Dear colleague,

Here is the linewidth question for your resist grating as a problem with its solution. It asks how precisely one diffraction order can fix the width when photon counting is the sole source of noise.

## Problem

A model resist grating has vertical sidewalls, pitch $p$ = 36 nm and linewidth $w_0$ = 16 nm. X-rays pass through it and scatter weakly, so that the amplitude of order $n$ is proportional to the $n$-th Fourier coefficient of the line profile. A detector records the photon number $k$ in order $n=1$. The number follows Poisson statistics, without background, and its mean is

$$\mu(w)=N_0\sin^2\!\left(\frac{\pi n w}{p}\right),$$

with $N_0$ = 10000. Both $p$ and $N_0$ are known, and $N_0$ does not depend on $w$.

(a) Find the smallest standard deviation that a locally unbiased estimate $T(k)$ of the linewidth can have. "Locally unbiased" means that the expectation $E_w[T]$ equals $w_0$ at $w=w_0$ and has slope $dE_w[T]/dw=1$ there.

(b) Evaluate it for this grating.

(c) Find the $N_0$ for which the bound equals 0.1 nm.

## Solution

**The signal.** A line of width $w$ centred in its period has the Fourier coefficient

$$\frac1p\int_{-w/2}^{w/2}e^{-2\pi i n x/p}\,dx=\frac{\sin(\pi n w/p)}{\pi n}.$$

Its square gives the stated $\mu(w)$. The factor $1/(\pi n)^2$, the line height, the contrast, the flux and the exposure time are all contained in $N_0$, which therefore belongs to one particular order.

**The information in one count.** The probability of $k$ photons is $P(k)=e^{-\mu}\mu^k/k!$. Define the score as

$$s=\frac{\partial\ln P}{\partial w}=\left(\frac{k}{\mu}-1\right)\mu',\qquad \mu'=\frac{d\mu}{dw}=\frac{\pi n N_0}{p}\sin\!\left(\frac{2\pi n w}{p}\right).$$

Since $k$ has mean $\mu$ and variance $\mu$, the score has mean zero and variance

$$I=\frac{\mu'^2}{\mu}=\frac{4\pi^2n^2N_0}{p^2}\cos^2\!\left(\frac{\pi n w}{p}\right).$$

This is the Fisher information, in units of 1/length². I take $\mu>0$ and $\mu'\neq0$ at $w_0$.

**The bound.** Let $T$ have finite variance at $w_0$; otherwise there is nothing to prove. With $\mu_0=\mu(w_0)$, the Cauchy–Schwarz inequality gives

$$\sum_k|T(k)|\frac{\mu^k}{k!}\le\left[\sum_kT(k)^2\frac{\mu_0^k}{k!}\right]^{1/2}\left[\sum_k\frac{(\mu^2/\mu_0)^k}{k!}\right]^{1/2}<\infty .$$

The power series for $E_w[T]$ thus converges for every $\mu$ and may be differentiated term by term. At $w_0$,

$$1=\frac{d}{dw}\sum_kT(k)P(k)=\sum_kT(k)\,s\,P(k)=\mathrm{Cov}(T,s),$$

where the last step uses the zero mean of $s$. A second use of Cauchy–Schwarz gives $1\le\mathrm{Var}(T)\,I$, hence

$$\boxed{\;\sigma_T\ \ge\ \sigma_{\min}=\frac{p}{2\pi n\sqrt{N_0}\,\left|\cos(\pi n w_0/p)\right|}\;}$$

The bound is attained. The linear rule

$$T(k)=w_0+\frac{k-\mu_0}{\mu'(w_0)}$$

is locally unbiased, and its variance is $\mu_0/\mu'(w_0)^2=1/I$. This answers (a).

**Numbers for (b).** The phase is $\pi w_0/p$ = π × (16 nm)/(36 nm) = 1.40 rad, and its cosine is 0.174. Therefore

$\sigma_{\min}$ = (36 nm) / (2π × 1 × √10000 × 0.174) = **0.330 nm**.

The same value follows from signal and noise:

| Quantity | Value |
|---|---|
| Mean count $\mu_0$ | 9698 photons |
| Poisson noise $\sqrt{\mu_0}$ | 98.5 photons |
| Slope $\mu'(w_0)$ | 298 photons per nm |
| Noise divided by slope | 0.330 nm |

The small cosine comes from the duty cycle. Your line is 2 nm narrower than half the pitch, and for $n=1$

$$\left|\cos\frac{\pi w_0}{p}\right|=\left|\sin\frac{\pi(p/2-w_0)}{p}\right|.$$

At $w=p/2$ the mean count has its maximum and its slope vanishes. At fixed $N_0$ and $p$, the bound grows without limit as the linewidth approaches that point: the order is bright, but its brightness hardly changes with width.

The plot below shows $\sigma_{\min}$ on a logarithmic scale against the linewidth $w_0$ for $n=1$, with $p$ = 36 nm and $N_0$ = 10000 held fixed. The bound is nearly flat for narrow lines and rises ever more steeply towards $w_0=p/2$ = 18 nm. The vertical line marks your grating, which already lies on the steep part.

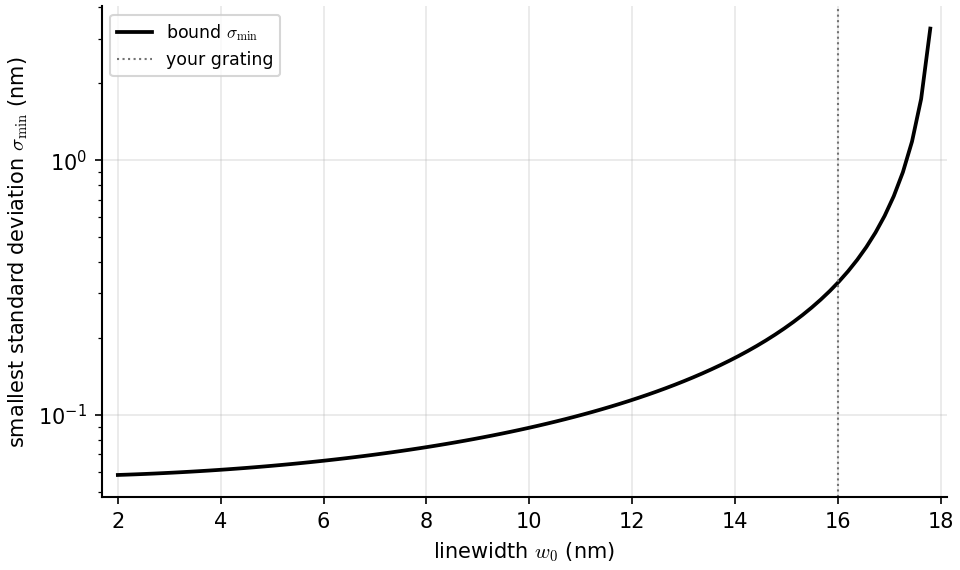

**Numbers for (c).** Setting $\sigma_{\min}=\sigma_t$ and solving for $N_0$ gives

$$N_0=\left[\frac{p}{2\pi n\,\sigma_t\,|\cos(\pi n w_0/p)|}\right]^2 .$$

With $\sigma_t$ = 0.1 nm this is

$N_0$ = [(36 nm) / (2π × 1 × 0.1 nm × 0.174)]² = **1.09 × 10⁵**.

At unchanged flux $N_0$ is proportional to the exposure time, so the exposure must be 10.9 times as long as the one that gave $N_0$ = 10000.